\section*{Fine structure of penetrating Rydberg series}

I use Hartree atomic units: energies are in $E_h$, lengths in $a_0$, and $\alpha$ is the fine-structure constant. One electron with orbital quantum number $l\ge 1$ moves in the central potential energy $V(r)$ of a closed-shell core and a fixed nucleus. Outside the core $V=-Z_c/r$, where $Z_c$ is the net charge of nucleus plus core. Energies are counted from the ionisation limit, and the series has the levels
\begin{equation}
E=-\frac{Z_c^2}{2\nu^2},\qquad \nu=n-\delta .
\label{ryd}
\end{equation}
The radial function is $u(r)=rR(r)$ with $\int_0^\infty u^2\,dr=1$. My goal is the doublet splitting
\begin{equation}
\Delta E=E_{j=l+1/2}-E_{j=l-1/2}.
\end{equation}

The derivation rests on four premises.
\begin{itemize}
\item[(a)] The spin--orbit term acts in first order.
\item[(b)] The quantum defect $\delta$ does not depend on $n$ within the series.
\item[(c)] Near the nucleus $V=-Z_i/r+C$, with an inner charge $Z_i$ and a constant $C$. There $|E-C|$ is dropped against $Z_i/r$. This region contains the weight of the spin--orbit integral and reaches out to radii at which the semiclassical form of $u$ holds.
\item[(d)] From those radii to the outer turning point $u$ keeps its semiclassical form, and it has enough oscillations for its normalisation to be taken from the phase average.
\end{itemize}

\subsection*{Problem 1: from the spin--orbit term to a radial mean value}

The spin--orbit operator of an electron in a central field is
\begin{equation}
H_{so}=\frac{\alpha^2}{2}\,\frac{1}{r}\frac{dV}{dr}\;\mathbf l\cdot\mathbf s ,
\label{hso}
\end{equation}
with the angular momenta in units of $\hbar$. Express $\Delta E$ through a radial mean value.

\paragraph{Solution.} I square $\mathbf j=\mathbf l+\mathbf s$ and solve for the product:
\begin{equation}
\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].
\end{equation}
For $j=l+\tfrac12$ this gives $l/2$, and for $j=l-\tfrac12$ it gives $-(l+1)/2$. The two values differ by $l+\tfrac12$. States of definite $j$ diagonalise $H_{so}$ within the level, so by premise (a)
\begin{equation}
\Delta E=\left(l+\tfrac12\right)\zeta,\qquad
\zeta=\frac{\alpha^2}{2}\left\langle\frac1r\frac{dV}{dr}\right\rangle .
\label{zeta}
\end{equation}
Spin-independent corrections shift both members equally in first order and drop out of $\Delta E$. For $l=1$ I diagonalised the six-dimensional matrix of $\mathbf l\cdot\mathbf s$; its extreme eigenvalues are $-1$ and $\tfrac12$, which confirms the factor $\tfrac32$.

What remains is the mean value. The factor $1/r$ and the steep potential put its weight at small $r$, so I need the amplitude of $u$ deep in the core.

\subsection*{Problem 2: how large is the wave function in the core?}

Show that inside the core $u$ scales along the series as $Z_c\,\nu^{-3/2}$, and fix the constant of proportionality.

\paragraph{Solution.} Between the turning points I write
\begin{equation}
u=\frac{N}{\sqrt{k}}\sin\varphi(r),\qquad
k^2=2(E-V)-\frac{(l+\frac12)^2}{r^2},\qquad \frac{d\varphi}{dr}=k .
\label{wkb}
\end{equation}
By premise (d) I replace $\sin^2\varphi$ by its phase average $\tfrac12$ in the norm:
\begin{equation}
1=\frac{N^2}{2}\int\frac{dr}{k}.
\end{equation}
The integral follows from the quantisation rule $\int k\,dr=\pi(n-l-\tfrac12)$. I differentiate it with respect to $E$. Since $\partial k/\partial E=1/k$ and $k$ vanishes at both turning points, the moving limits contribute nothing, and
\begin{equation}
\int\frac{dr}{k}=\pi\,\frac{dn}{dE}.
\end{equation}
With constant $\delta$, equation \eqref{ryd} gives $dE/dn=Z_c^2/\nu^3$. Therefore
\begin{equation}
N^2=\frac{2}{\pi}\,\frac{Z_c^2}{\nu^3},\qquad
u=\frac{Z_c}{\nu^{3/2}}\,F(r),\qquad F=\sqrt{\frac{2}{\pi k}}\,\sin\varphi .
\label{core}
\end{equation}
Deep in the core premise (c) removes $E$ from the radial equation, so $F$ is there the same function for all members of the series. The outer charge and the level enter the core density through the single factor $Z_c^2/\nu^3$.

I tested this scaling on a potential with a nonzero defect and closed solutions. For $l=1$ and $Z_c=1$ I add $-5/(8r^2)$ to $-1/r$. The centrifugal coefficient $l(l+1)=2$ becomes $\tfrac34=\lambda(\lambda+1)$ with $\lambda=\tfrac12$, so $\delta=l-\lambda=\tfrac12$ for every level. The two lowest levels have $\nu=\tfrac32$ and $\nu=\tfrac52$, with
\begin{equation}
u_0\propto r^{3/2}e^{-2r/3},\qquad
u_1\propto r^{3/2}\left(3-\tfrac45 r\right)e^{-2r/5}.
\end{equation}
The ratio of their mean values $\langle r^{-3}\rangle$ comes out as $(5/3)^3$, which is the ratio of the factors $\nu^{-3}$.

\subsection*{Problem 3: the function $F$ near the nucleus}

Solve the radial equation in the inner region and give the solution the amplitude demanded by \eqref{core}.

\paragraph{Solution.} With premise (c) the radial equation is
\begin{equation}
\frac{d^2F}{dr^2}+\left[\frac{2Z_i}{r}-\frac{l(l+1)}{r^2}\right]F=0 .
\label{inner}
\end{equation}
I set $F=\sqrt r\,g(x)$ with $x=\sqrt{8Z_i r}$, and write $\theta=x\,d/dx=2r\,d/dr$. Then $r^2F''=\tfrac14\sqrt r\,(\theta^2-1)g$, while $2Z_ir=x^2/4$. Multiplied by $4r^{3/2}$, the equation turns into
\begin{equation}
\theta^2g+\left[x^2-(2l+1)^2\right]g=0,
\label{bessel}
\end{equation}
because $1+4l(l+1)=(2l+1)^2$. This is Bessel's equation of order $2l+1$. The solution regular at the nucleus is $F=A\sqrt r\,J_{2l+1}(x)$.

For the amplitude I go to $x\gg 2l+1$. There the centrifugal term is small against the Coulomb term, so $k=\sqrt{2Z_i/r}$, and $|d(1/k)/dr|=1/x$ is small, which is the condition for the semiclassical form. The envelope of $J_{2l+1}$ is $\sqrt{2/(\pi x)}$. I equate the squared envelopes:
\begin{equation}
A^2\,r\,\frac{2}{\pi\sqrt{8Z_ir}}=\frac{2}{\pi}\sqrt{\frac{r}{2Z_i}}
\quad\Longrightarrow\quad A^2=2 .
\end{equation}
The inner function is thus
\begin{equation}
F(r)=\sqrt{2r}\;J_{2l+1}\!\left(\sqrt{8Z_ir}\right).
\label{F}
\end{equation}

\subsection*{Problem 4: the spin--orbit integral}

Evaluate $\langle r^{-1}dV/dr\rangle$ with the function just found.

\paragraph{Solution.} In the inner region $r^{-1}dV/dr=Z_i/r^3$; the constant $C$ has no gradient. By premise (c) I extend the integral with this form to infinity. With $\mu=2l+1$, $r=x^2/(8Z_i)$ and $dr=x\,dx/(4Z_i)$,
\begin{equation}
\int_0^\infty F^2\,\frac{Z_i}{r^3}\,dr
=32Z_i^2\,I_3,\qquad I_p=\int_0^\infty\frac{J_\mu^2(x)}{x^p}\,dx .
\label{I}
\end{equation}
I reduce $I_3$ to $I_1$ by two uses of \eqref{bessel}, here with $g=J_\mu$ and $\mu>1$.

First I multiply \eqref{bessel} by $2x^{-3}\theta J_\mu$ and integrate by parts. The boundary terms vanish, and the result is
\begin{equation}
\int_0^\infty x^{-3}(\theta J_\mu)^2dx=\mu^2I_3 .
\end{equation}
Second I multiply \eqref{bessel} by $x^{-3}J_\mu$ and again integrate by parts:
\begin{equation}
-\int_0^\infty x^{-3}(\theta J_\mu)^2dx+2I_3+I_1-\mu^2I_3=0 .
\end{equation}
Together these give $I_3=I_1/[2(\mu^2-1)]$.

For $I_1$ I take two orders $\mu$ and $\mu'$, multiply each equation by the other function and subtract. The boundary term at infinity follows from the asymptotic forms:
\begin{equation}
(\mu^2-\mu'^2)\int_0^\infty\frac{J_\mu J_{\mu'}}{x}\,dx=\frac2\pi\sin\frac{(\mu-\mu')\pi}{2}.
\end{equation}
The limit $\mu'\to\mu$ yields $I_1=1/(2\mu)$. Hence
\begin{equation}
I_3=\frac{1}{4\mu(\mu^2-1)}=\frac{1}{32\,l(l+\frac12)(l+1)} .
\end{equation}
Numerical integration for $l=1$ and $l=2$ reproduces this value. With \eqref{core} and \eqref{I} the mean value is
\begin{equation}
\left\langle\frac1r\frac{dV}{dr}\right\rangle
=\frac{Z_c^2Z_i^2}{\nu^3\,l(l+\frac12)(l+1)} .
\label{mean}
\end{equation}
One factor $Z_i$ comes from the field and the other from the concentration of the wave function near the nucleus. The outer charge $Z_c$ enters through the normalisation.

\subsection*{Problem 5: the Land\'e formula in two forms}

Write the splitting as an energy and as a difference of quantum defects. Check the hydrogenic limit.

\paragraph{Solution.} I insert \eqref{mean} into \eqref{zeta}. The factor $l+\tfrac12$ cancels:
\begin{equation}
\boxed{\;\Delta E=\frac{\alpha^2Z_c^2Z_i^2}{2\nu^3\,l(l+1)}\;E_h\;}
\label{lande}
\end{equation}

For the second form I give each member its own defect $\delta_j$. Equation \eqref{ryd} has the derivative
\begin{equation}
\frac{\partial E}{\partial\delta}=-\frac{Z_c^2}{(n-\delta)^3}=-\frac{Z_c^2}{\nu^3},
\end{equation}
so a larger defect means a lower level. To first order in the difference,
\begin{equation}
\Delta E=\frac{Z_c^2}{\nu^3}\left(\delta_{l-1/2}-\delta_{l+1/2}\right).
\end{equation}
Comparison with \eqref{lande} gives
\begin{equation}
\boxed{\;\delta_{l-1/2}-\delta_{l+1/2}=\frac{\alpha^2Z_i^2}{2\,l(l+1)}\;}
\label{defect}
\end{equation}
Both $n$ and $Z_c$ have dropped out. The difference of defects is set in the inner region, and the $\nu^{-3}$ fall of the splitting is the level spacing $dE/dn$ multiplied by this constant.

In the hydrogenic limit $Z_i=Z_c=Z$ and $\nu=n$, and \eqref{lande} becomes $\alpha^2Z^4/[2n^3l(l+1)]$. I compared it with the Dirac energies of a point nucleus. With $y=(\alpha Z)^2$ and $\kappa=j+\tfrac12$ they are, apart from the rest energy,
\begin{equation}
E_j=\frac{1}{\alpha^2}\left\{\left[1+\frac{y}{\left(n-\kappa+\sqrt{\kappa^2-y}\right)^2}\right]^{-1/2}-1\right\}.
\end{equation}
The $y^2$ coefficient of $\alpha^2(E_{3/2}-E_{1/2})$ is $1/(4n^3)$. This corresponds to a splitting $\alpha^2Z^4/(4n^3)$, in agreement with \eqref{lande} for $l=1$.

\subsection*{Problem 6: $n$p doublets of Ca$^+$}

Apply both forms to the $n$p series of a model of Ca$^+$. The nuclear charge is 20 and the net core charge is $Z_c=2$. I take an assumed inner charge $Z_i=Z-s$ with an assumed screening $s=$ 4, and an assumed mean defect of 1.5. Find the difference of defects, the splittings for $n=6$, 8, 10 and 12, and the radius range that the inner charge has to represent.

\paragraph{Solution.} The inner charge of the model is $Z_i=$ 16. For $l=1$ equation \eqref{defect} reads
\begin{equation}
\delta_{1/2}-\delta_{3/2}=\frac{\alpha^2Z_i^2}{4},
\end{equation}
which is 0.00341 for every $n$. The p$_{3/2}$ level lies above its p$_{1/2}$ partner. With $Z_c=2$ equation \eqref{lande} becomes
\begin{equation}
\Delta E=\frac{\alpha^2Z_i^2}{\nu^3}\;E_h .
\end{equation}
Division by $hc$ gives the splittings in wavenumbers:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $\nu$ & $\Delta E/hc$ (cm$^{-1}$)\\
\hline
6 & 4.5 & 32.8\\
8 & 6.5 & 10.9\\
10 & 8.5 & 4.87\\
12 & 10.5 & 2.58\\
\hline
\end{tabular}
\end{center}

These are values of the model, because $Z_i$ and the mean defect are assumed. The ratio of the first splitting to the last, 12.7, equals $(\nu_{12}/\nu_6)^3$ and does not depend on $Z_i$.

I checked the first-order step in the defects at $n=6$. I placed $\delta_{1/2}$ and $\delta_{3/2}$ symmetrically about the mean defect and subtracted the two Rydberg energies directly. The relative deviation from the table's formula is 2.9 × 10⁻⁷.

The inner charge enters squared. If I raise the assumed screening by one unit, each splitting falls by the same fraction, 12.1 percent, and the ratios within the series stay as they are.

For the radius range I cut the integral \eqref{I} at a radius $r_s$. The enclosed fraction for $l=1$ is
\begin{equation}
w(r_s)=96\int_0^{\sqrt{8Z_ir_s}}\frac{J_3^2(x)}{x^3}\,dx .
\end{equation}
At $r_s=$ 0.5 $a_0$ it is 97.7 percent. The single number $Z_i$ therefore stands for the field within this radius, while $Z_c$ and $\nu$ enter through the normalisation. In the model all $n$p doublets of the series share one difference of defects, and their splittings follow from it through the level spacing $Z_c^2/\nu^3$.

The cut radius $r_s$ runs along the horizontal axis of the figure, and the curve gives the enclosed fraction $w(r_s)$ for $l=1$ at the fixed inner charge $Z_i=$ 16. The fraction rises steeply at small radii and levels off at the first node of $F$, at 0.318 $a_0$, where it has reached 96.2 percent. Beyond the node only a small remainder is added.

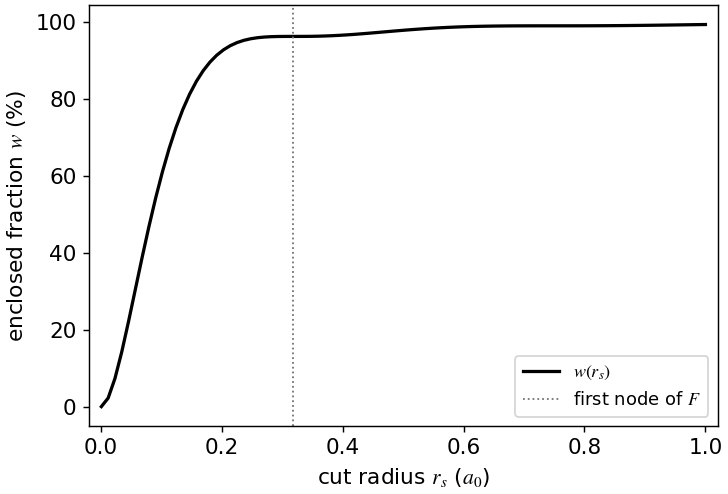

